# Does the surface have to come back the same?

**Lecturer:** Zinc sulfide grows from diethylzinc, $\mathrm{ZnEt_2}$ with $\mathrm{Et}=\mathrm{C_2H_5}$, and $\mathrm{H_2S}$. Write $\Vert\mathrm{SH}$ for a surface group, and let $m$ such groups react per zinc atom deposited, with $0<m\le 2$:

$$\text{A:}\quad m\,\Vert\mathrm{SH}+\mathrm{ZnEt_2}\to(\Vert\mathrm{S})_m\mathrm{ZnEt}_{2-m}+m\,\mathrm{C_2H_6}$$

$$\text{B:}\quad (\Vert\mathrm{S})_m\mathrm{ZnEt}_{2-m}+\mathrm{H_2S}\to\mathrm{ZnS}+m\,\Vert\mathrm{SH}+(2-m)\,\mathrm{C_2H_6}$$

Add them, and the surface groups drop out:

$$\mathrm{ZnEt_2}+\mathrm{H_2S}\to\mathrm{ZnS}+2\,\mathrm{C_2H_6}.$$

So the free energies of the halves, each counted per ZnS deposited, sum to that of the gas-to-film reaction, $\Delta g_r$. The free energy assigned to $\Vert\mathrm{SH}$ does not matter to the sum.

**Student:** That looks too easy. You wrote the same $m$ on the left of A and on the right of B. Who says the surface gives back as many groups as it lent?

**Lecturer:** The assumption of steady growth says so: each cycle ends with the same number of groups as it began with, each having the same free energy. Let us drop the equal number and see what appears.

## Where the assumption enters

**Student:** Then the second reaction no longer balances. If extra SH groups appear, their atoms must come from somewhere.

**Lecturer:** They come from $\mathrm{H_2S}$. Take zinc as $+2$, sulfur as $-2$ and the hydrogen of SH as $+1$. A neutral film with $n$ zinc atoms and $N$ SH groups then has $n+N/2$ sulfur atoms. Its composition is $n\,\mathrm{ZnS}+(N/2)\,\mathrm{H_2S}$. We can therefore write its free energy as

$$G=n\,g_f+N s,$$

where $g_f$ belongs to one ZnS unit of the film and $s$ is what one SH group adds. The interface with the substrate is already buried and stays unchanged, so I omit its constant contribution.

**Student:** And the gases?

**Lecturer:** Their chemical potentials are $\mu_Z$ for $\mathrm{ZnEt_2}$, $\mu_H$ for $\mathrm{H_2S}$ and $\mu_E$ for ethane. Hold them and the temperature fixed, with the same $\mu_E$ in both halves. Ethane is the sole gaseous product, all ethyl groups leave by the end of the cycle, and the purges leave the surface unchanged.

Start with $N_0$ groups, let all of them react in A, deposit $\Delta N$ zinc atoms, and finish with $N_1$ groups. Define $m_0=N_0/\Delta N$ and $m_1=N_1/\Delta N$. Let the surface after A have free energy $n g_f+\Delta N\,e$. Per ZnS deposited,

$$\Delta g_A=e-m_0s+m_0\mu_E-\mu_Z,$$

$$\Delta g_B=g_f+m_1s+(2-m_0)\mu_E-e-\left(1+\frac{m_1-m_0}{2}\right)\mu_H.$$

**Student:** The intermediate energy $e$ cancels, because B starts where A stopped. But $s$ now survives.

**Lecturer:** Yes. With $\Delta g_r=g_f+2\mu_E-\mu_Z-\mu_H$, the sum is

$$\Delta g_A+\Delta g_B=\Delta g_r+(m_1-m_0)\,w,\qquad w=s-\frac{\mu_H}{2}.$$

Here $w$ is the free energy of adding one SH group to the film, with its atoms supplied by $\mathrm{H_2S}$ gas. Setting $m_1=m_0$ restores the original result. That is the step where steady growth enters.

## A surface that shrinks

**Student:** Fine, but you have introduced $m_1-m_0$ without telling me what it is. Why should a well-behaved process lose groups?

**Lecturer:** Because the surface can lose area. Consider a ZnS liner on the wall of a cylindrical hole. Let the open radius before a cycle be $R$, and let the cycle add a thickness $g<R$. Take a wall segment of length $L$, away from the ends. If the group density $\sigma$ is constant, then

$$N_1-N_0=\sigma\,2\pi L\,[(R-g)-R]=-2\pi L\sigma g.$$

The deposited volume is $\pi L[R^2-(R-g)^2]=2\pi Lg(R-g/2)$. With volume $v$ per ZnS unit,

$$\Delta N=\frac{2\pi Lg(R-g/2)}{v},\qquad m_1-m_0=-\frac{\sigma v}{R-g/2}.$$

The sum of the halves becomes

$$\Delta g_A+\Delta g_B=\Delta g_r-\frac{\sigma v w}{R-g/2}.$$

**Student:** So the radius that counts is the mean of the radii before and after the cycle. And for thin growth steps?

**Lecturer:** For $g\ll R$ the first correction is $-\gamma v/R$, with $\gamma=\sigma w$. This $\gamma$ is the free energy per area of the SH-covered surface, measured against film and $\mathrm{H_2S}$ gas. If $\gamma>0$, the shrinking surface gives free energy back and the sum becomes more negative.

**Student:** Then a wire coated from outside should do the opposite.

**Lecturer:** It does. Its radius goes from $R$ to $R+g$, its area grows, and the same steps give $+\gamma v/(R+g/2)$. On a flat film the area stays constant and the correction vanishes.

**Student:** I still object. Groups on a concave wall lean towards each other. Both $\sigma$ and $s$ should depend on $R$, and that could spoil your first correction.

**Lecturer:** Let us test it. Suppose $\gamma$ has the expansion

$$\gamma(R)=\gamma_0+\frac{\gamma_1}{R}+\frac{\gamma_2}{R^2}.$$

With $\sigma$ and $s$ both variable, the extra term in the sum is the change of $\gamma$ times area, divided by $\Delta N$. For the hole,

$$2\pi RL\,\gamma(R)=2\pi L\left(\gamma_0R+\gamma_1+\frac{\gamma_2}{R}\right).$$

The $\gamma_1$ term is a constant, so it disappears from the difference between $R-g$ and $R$. What remains is

$$-\frac{\gamma_0v}{R-g/2}+\frac{\gamma_2v}{R(R-g)(R-g/2)}.$$

At small $g$, the second term is $\gamma_2v/R^3$. Within this expansion, the crowding you describe leaves the $1/R$ correction intact, with $\gamma_0$ the flat-surface value.

## How large is it?

**Student:** Now put in numbers. If it is tiny, I may go back to ignoring it.

**Lecturer:** We need a model liner, since we have no measured values here. I assume:

- a volume per ZnS unit $v=$ 0.04 nm³;
- a group density $\sigma=$ 5 nm⁻²;
- a growth per cycle $g=$ 0.16 nm;
- a group free energy $w=$ 0.5 eV;
- a gas-to-film free energy $\Delta g_r=$ −3 eV per ZnS.

These give $\gamma=$ 0.401 J/m². Keeping $\sigma$ and $w$ independent of radius, we obtain:

| Open radius $R$ (nm) | SH groups lost per ZnS | Correction (meV per ZnS) | Size relative to $\lvert\Delta g_r\rvert$ (%) |
|---:|---:|---:|---:|
| 5 | 0.0407 | −20.3 | 0.678 |
| 10 | 0.0202 | −10.1 | 0.336 |
| 50 | 0.00401 | −2.00 | 0.0668 |

**Student:** At 10 nm that is 0.336 % of the total. When would it reach 1 %?

**Lecturer:** Set $\sigma v w/(R-g/2)$ equal to that fraction of $\lvert\Delta g_r\rvert$ and solve for $R$. The model gives an open radius of 3.41 nm. The answer depends on the assumed $w$ and $\Delta g_r$, so it is a statement about this model liner.

The radius $R$ before the cycle is varied in the figure, which shows the correction for the hole and for a wire coated from outside, with $v=$ 0.04 nm³, $\sigma=$ 5 nm⁻², $g=$ 0.16 nm and $w=$ 0.5 eV held fixed. The two corrections have opposite signs, and both shrink towards the flat-film value of zero as $R$ grows. The hole's curve crosses the horizontal line, which marks 1 % of $\lvert\Delta g_r\rvert$ on the negative side, at the open radius of 3.41 nm just found.

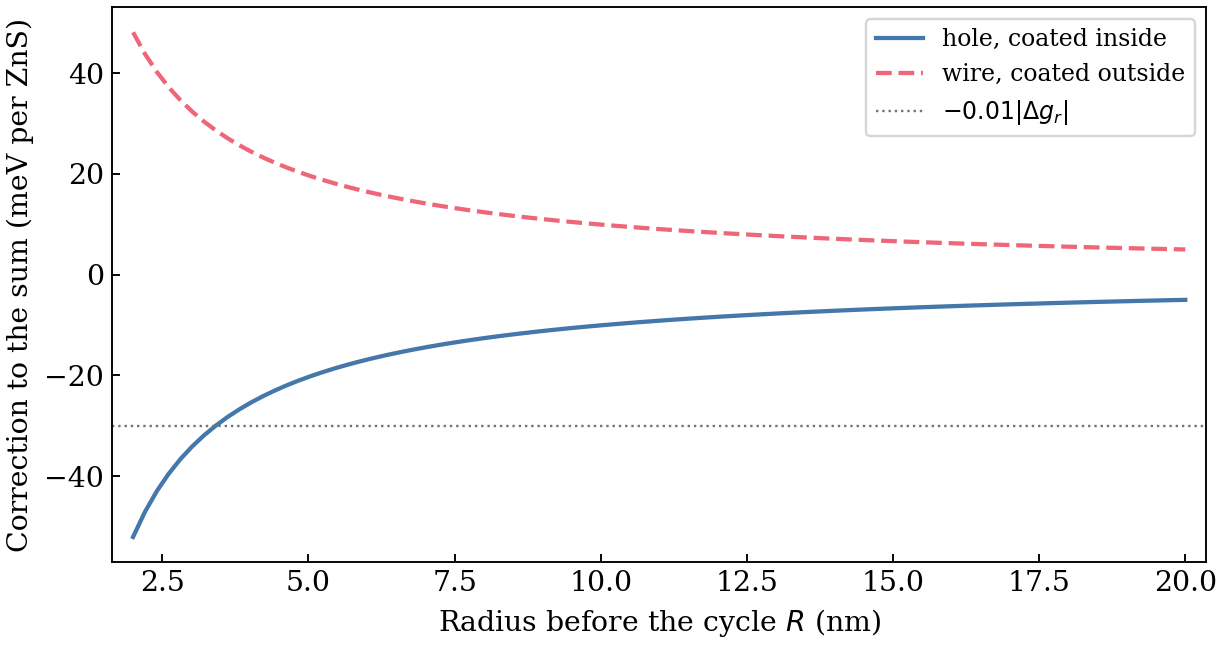

## What the small correction does not say

**Student:** So for the 10 nm hole the free energy of the SH groups is nearly irrelevant. I can choose precursors from the sum alone.

**Lecturer:** You have moved from the sum to its parts. Go back to the flat film, where $m_0=m_1=m=\sigma v/g=$ 1.25. Call a half favourable if its free energy is negative at the fixed chemical potentials. Assume $\Delta g_A=$ −0.4 eV, so that $\Delta g_B=$ −2.60 eV. Both halves are favourable.

Now lower $s$ by an assumed 0.4 eV per group, keeping $e$, $g_f$ and the gases fixed. A consumes those groups, so its free energy rises by $m$ times that amount. B makes them, so its free energy falls equally:

| Flat film | $\Delta g_A$ (eV) | $\Delta g_B$ (eV) | Sum (eV) |
|:---|---:|---:|---:|
| Original groups | −0.4 | −2.60 | −3 |
| More stable groups | +0.100 | −3.10 | −3 |

**Student:** The sum did not move, yet the diethylzinc half became unfavourable.

**Lecturer:** That is why a favourable sum does not guarantee two favourable halves. The surface free energy cancels from the total while it affects how the total is divided.

**Student:** And in the hole the cancellation is incomplete.

**Lecturer:** Correct. At $R=$ 10 nm, A consumes $m_0=$ 1.260 groups per ZnS and B makes $m_1=$ 1.240. The same lowering of $s$ raises $\Delta g_A$ by 0.5040 eV and lowers $\Delta g_B$ by 0.4960 eV. Their sum therefore rises by 8.06 meV.

**Student:** Then my objection changes the total by meV, but the choice of surface free energy changes each half by a good fraction of an eV.

**Lecturer:** In this model, yes. Two separate questions follow for a precursor pair. For the total, ask whether $\gamma$ times the surface area changes during the cycle; if it does, add that change per ZnS deposited. For each half, keep the free energies of the surface groups, even on a flat film where they cancel from the total.